Actions and matrix elements from the Fourier lines of a model HOD trajectory

Lecturer: Take a model of HOD without bending or rotation, and let the vector q hold the displacements of the O–H bond (component 1) and the O–D bond (component 2). The Hamiltonian is H = ½pᵀGp + V(q), with

G₁₁ = 1/m_H + 1/m_O, G₂₂ = 1/m_D + 1/m_O, G₁₂ = (cos φ)/m_O.

The masses are given as m_H = 1.008 amu, m_D = 2.014 amu and m_O = 15.995 amu. The bond angle φ is assumed to be 105°, and everything we infer belongs to this model. Then p = M dq/dt, where the constant mass matrix M = G⁻¹ has M₁₁ = 0.9487 amu, M₂₂ = 1.790 amu and M₁₂ = 0.0275 amu.

On an invariant torus with actions I = (I₁, I₂) and angles θ = ωt + constant, the motion is

q = Σₙ qₙ exp(i n·θ), (1)

where n runs over all pairs of integers of either sign and q₋ₙ = qₙ*.

Here are the lines of one trajectory, made for the exercise and rounded. For each mode, ν = ω/(2πc) is the wavenumber, u the fundamental's coefficient in the main bond, w its coefficient in the other bond, and y the first overtone's coefficient in the main bond. The origins of the angles make u real and negative.

Mode 1, main bond O–H, lines (1,0) and (2,0):
ν = 3674 cm⁻¹, u = −7.81 pm, w = 0.39 pm, y = −0.66 pm.

Mode 2, main bond O–D, lines (0,1) and (0,2):
ν = 2750 cm⁻¹, u = −5.19 pm, w = −0.34 pm, y = −0.29 pm.

The standard errors are independent, σ_ν = 1 cm⁻¹ for each wavenumber and σ_q = 0.01 pm for each coefficient. Find the actions, the potential and the quantum transitions.

Student: An action is an integral of p·dq around a closed loop. These data contain no momenta, and the orbit need not close.

Lecturer: The loop lies on the torus and need not be an orbit. Define Iₖ = (1/2π)∮p·dq along a circuit of θₖ with the other angle fixed. Deforming the loop on the torus leaves the integral unchanged, so we may average over the other angle too. Thus Iₖ is the torus average of p·∂q/∂θₖ. From (1),

p = Σₙ i(n·ω)Mqₙ exp(i n·θ), ∂q/∂θₖ = Σₙ i nₖqₙ exp(i n·θ).

Averaging the product pairs each n with −n and gives

Iₖ = Σₙ nₖ(n·ω) qₙ†Mqₙ, (2)

with † the conjugate transpose. In Cartesian coordinates M is diagonal, and qₙ†Mqₙ is m|qₙ|² summed over the components. The potential does not appear in (2).

Student: But eight numbers cannot fix an infinite sum, let alone a potential.

Lecturer: We therefore assume a form for V. Write q = e₁Q₁ + e₂Q₂, with constant vectors obeying eₖᵀMeₗ = δₖₗ, so that each Qₖ has unit mass. Take

V = Σₖ (Ωₖ²/2aₖ²)[1 − exp(−aₖQₖ)]², aₖ > 0.

The Qₖ separate, so lines with both n₁ and n₂ nonzero vanish, while each bond carries both modes. The unknowns are two harmonic frequencies Ωₖ, two range parameters aₖ, one orientation of the pair eₖ, and two actions. Seven unknowns leave one datum as a check.

Drop the mode index, so that n is a single integer. The bound orbits are labelled by a number ρ between 0 and 1:

exp(aQ) = (1 + ρ²)(1 − 2ρ cos θ + ρ²)/(1 − ρ²)²,
ω = Ω(1 − ρ²)/(1 + ρ²). (3)

Substitution in ½(dQ/dt)² + V gives the constant energy E = 2Ω²ρ²/[a²(1 + ρ²)²], which verifies (3). Factor 1 − 2ρ cos θ + ρ² into [1 − ρ exp(iθ)][1 − ρ exp(−iθ)] and expand the logarithms. The Fourier coefficients of Q are

Qₙ = −ρ^|n|/(a|n|), n ≠ 0. (4)

Now (2) is a geometric series, I = (2ω/a²)(ρ² + ρ⁴ + …), and with (3) it yields

I = 2ωρ²/[a²(1 − ρ²)], ω = Ω − a²I, E = ΩI − ½a²I². (5)

Student: Then a² is the slope of frequency against action. You cannot get a slope from one torus.

Lecturer: The overtone supplies it, because (4) makes y/u = ρ/2. The mass-weighted size of the fundamental is B = ρ/a, and the data give it through

B² = M_main u² + 2M₁₂uw + M_other w²,

where M_main and M_other are the diagonal entries for the two bonds. Define j = I/ħ, νₑ = Ω/(2πc) and χ = ħa²/(4πc), so that E/(hc) = νₑj − χj². The inversion is

ρ = 2y/u, a² = ρ²/B²,
j = 2ωB²/[ħ(1 − ρ²)], νₑ = ν(1 + ρ²)/(1 − ρ²). (6)

We find ρ = 0.169 for mode 1 and 0.112 for mode 2. The unlisted higher overtones carry the fraction ρ⁴ of each action, 8.2 × 10⁻⁴ and 1.6 × 10⁻⁴.

Student: The two values of y are uncertain by 1.5% and 3.4%, and every formula in (6) contains ρ. Won't all the results be that uncertain?

Lecturer: They depend on ρ with different weights. To first order in the errors,

δ ln ρ = δy/y − δu/u,
δ ln B = (1 − κ)δu/u + κ δw/w, κ = w(M₁₂u + M_other w)/B².

Write the change of any result f as δf = α δν/ν + β δ ln B + γ δ ln ρ. Collect the terms belonging to each independent datum, then add their squares:

σ_f² = α²σ_ν²/ν² + σ_q²{[β(1 − κ) − γ]²/u² + β²κ²/w² + γ²/y²}. (7)

Differentiating (6) supplies the coefficients.

For j: α = j, β = 2j, γ = 2jρ²/(1 − ρ²).
For νₑ: α = νₑ, β = 0, γ = 4νₑρ²/(1 − ρ⁴).
For χ: α = 0, β = −2χ, γ = 2χ.

A relative error in y thus enters χ doubled, but enters the action with weight 2ρ²/(1 − ρ²), which is 0.059 for mode 1 and 0.025 for mode 2. The results are:

Mode 1: j = 1.3006 ± 0.0034, νₑ = 3890.1 ± 6.8 cm⁻¹, χ = 83.1 ± 2.6 cm⁻¹.

Mode 2: j = 0.7997 ± 0.0031, νₑ = 2819.6 ± 5.0 cm⁻¹, χ = 43.5 ± 3.0 cm⁻¹.

Student: You have not shown that the potential couples the bonds. G₁₂ mixes them already, and might account for w.

Lecturer: Use the direction of mode 1. The vector e₁ is proportional to (1, s), with s = w/u = −0.0499. Put P₁ = M₁₁ + M₁₂s and P₂ = M₁₂ + M₂₂s. The condition e₁ᵀMe₂ = 0 then predicts w = −uP₂/P₁ = -0.339 pm for mode 2, within one standard error of the spare datum.

The force-constant matrix at the minimum is F = Σₖ Ωₖ²(Meₖ)(Meₖ)ᵀ, and the same sum without the Ωₖ² equals M. Eliminating e₂ gives

F₁₂ = Ω₂²M₁₂ + (Ω₁² − Ω₂²)g, g = P₁P₂/(P₁ + sP₂).

Its error follows from

δF₁₂ = 2gΩ₁δΩ₁ + 2(M₁₂ − g)Ω₂δΩ₂ + (Ω₁² − Ω₂²)(dg/ds)δs,

with δs = s(δw/w − δu/u), again collecting terms by datum before squaring. The result is F₁₂ = -13.3 ± 1.0 N/m, more than ten standard errors from zero. Kinetic coupling alone does not fit these data.

Student: All this is classical. How does a Fourier coefficient become a matrix element?

Lecturer: Each mode oscillates between two turning points, so the Einstein–Brillouin–Keller rule selects I = ħ(v + ½), where v is a pair of non-negative integers and the ½ is added to each. To leading order in ħ, state v is exp(i v·θ)/(2π) in the angles, and q acts by multiplication with (1). Integrating between states v and v + n, with n a pair again, picks out qₙ.

Student: At which action? The two states sit on different tori.

Lecturer: Try ħ(v + ½ + λn) for the step from v to v + n. The reverse step then uses ħ(v + ½ + n − λn). Hermiticity requires the two elements to be complex conjugates, and q₋ₙ = qₙ* ensures this when the actions coincide, at λ = ½. Hence, at the mean action Ī = ħ(v + ½ + n/2),

⟨v + n|q|v⟩ ≈ qₙ(Ī), E(v + n) − E(v) ≈ ħ n·ω(Ī). (8)

The second relation is a central difference, since ω = ∂E/∂I. Both refer to the limit ħ → 0 at fixed I and n.

Student: Then they must satisfy the Thomas–Reiche–Kuhn rule. For two coordinates it reads

(2/ħ²) Σ [E(v′) − E(v)] ⟨v′|q|v⟩†M⟨v′|q|v⟩ = 2,

summed over all final states v′. Inserting (8) leaves a factor 1/ħ, which diverges.

Lecturer: Put fₙ(I) = (n·ω)qₙ†Mqₙ, and take it to be smooth in I and rapidly decreasing with |n|. Your sum becomes

(2/ħ) Σₙ fₙ(I + ħn/2) = (2/ħ) Σₙ fₙ(I) + Σₖ (∂/∂Iₖ) Σₙ nₖfₙ(I) + …,

where the omitted terms vanish with ħ. Since f₋ₙ = −fₙ, upward and downward transitions cancel in the first term. By (2), the inner sum of the second term is Iₖ. The limit is ∂I₁/∂I₁ + ∂I₂/∂I₂ = 2, as the rule demands.

Student: Then the 0 → 1 transition of either mode has mean action ħ and wavenumber ν₀₁ = νₑ − 2χ. Adding the errors of νₑ and 2χ in quadrature, I get uncertainties of 8.5 and 7.8 cm⁻¹.

Lecturer: Those errors are correlated, because both contain δ ln ρ. Subtract the coefficients first. Equations (3) and (5) give νₑρ²/(1 + ρ²) = χj, so for ν₀₁

α = νₑ, β = 4χ, γ = 4χ[j/(1 − ρ²) − 1].

The overtone's error drops out at first order for a torus with j = 1 − ρ². For our torus, (7) gives ν₀₁ = 3723.9 ± 2.0 cm⁻¹ for mode 1 and 2732.6 ± 1.6 cm⁻¹ for mode 2.

Student: And is the matrix element just the listed u?

Lecturer: It must first be carried to the mean action. With K = νₑ/χ, the relation just used reads ρ² = j/(K − j) on every bound torus. The mode displaces its main bond by ℓaQ, where the constant ℓ = |u|/ρ is evaluated from the data. For the transition 0 → n of one mode, (4) and (8) give

|⟨n|q_main|0⟩| ≈ (ℓ/n)[J/(K − J)]^(n/2), J = (n + 1)/2. (9)

Its relative change is δu/u − δ ln ρ − (n/2)[K/(K − J)]δ ln K, with δ ln K = δνₑ/νₑ − δχ/χ. Mode 1 has K = 46.8, and its O–H elements are 6.826 ± 0.004 pm for n = 1 and 0.765 ± 0.011 pm for n = 2.

Student: Those cannot both be right. For Q₁ alone the sum rule totals 1, and from the ground state no term is negative. Your transitions contribute (K − 2J)[J/(K − J)]ⁿ/n each, which is 0.9782 and 0.0240. Their sum, 1.0022, already exceeds 1.

Lecturer: The limit in (8) holds I fixed, so v grows as ħ falls, whereas (9) applies it at v = 0. We can compute the resulting error. The eigenfunctions of one Morse mode are proportional to

z^[(K − 2v − 1)/2] exp(−z/2) L(z), z = K exp(−aQ),

where L is the associated Laguerre polynomial of degree v and parameter K − 2v − 1. Their energies are those of (5) at I = ħ(v + ½). Normalising and integrating over Q gives

|⟨1|q_main|0⟩| = ℓ√(K − 3)/(K − 2),
|⟨2|q_main|0⟩| = ℓ√[2(K − 5)/(K − 2)]/[2(K − 3)].

For mode 1 these are 6.824 pm and 0.720 pm. Formula (9) is too large by 0.025% for the fundamental, less than the error carried over from the data. For the overtone it is too large by 6.2%, more than the error from the data.

Student: Would weaker anharmonicity remove the overtone's discrepancy?

Lecturer: No. As K → ∞, the ratio of (9) to the quantum overtone element tends to 3/(2√2), which exceeds 1. To predict that element to the precision of these data, infer K and ℓ from the trajectory through (6), then insert them in the quantum expression.

The overtone's discrepancy levels off at 6.1% as K grows, while the fundamental's falls toward zero. The curves show how far (9) exceeds the quantum element for n = 1 and n = 2, and they depend on K alone because ℓ cancels in the ratio. Mode 1, at K = 46.8, already lies close to the overtone's limit, well above the 1.5% error that this element carries over from the data.

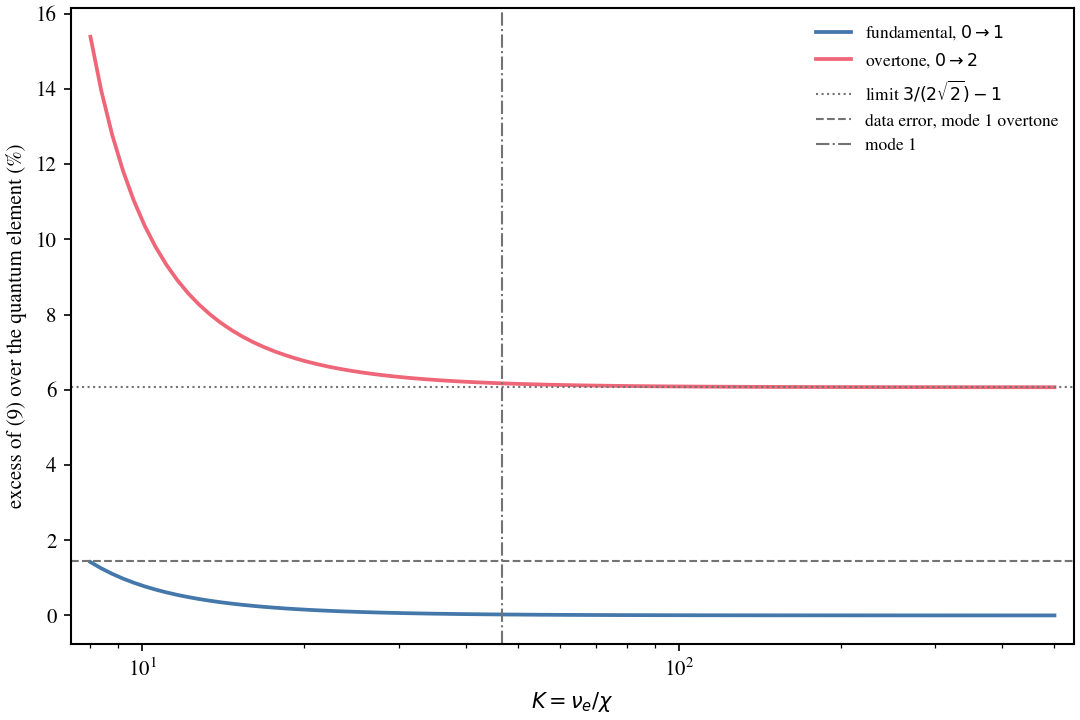

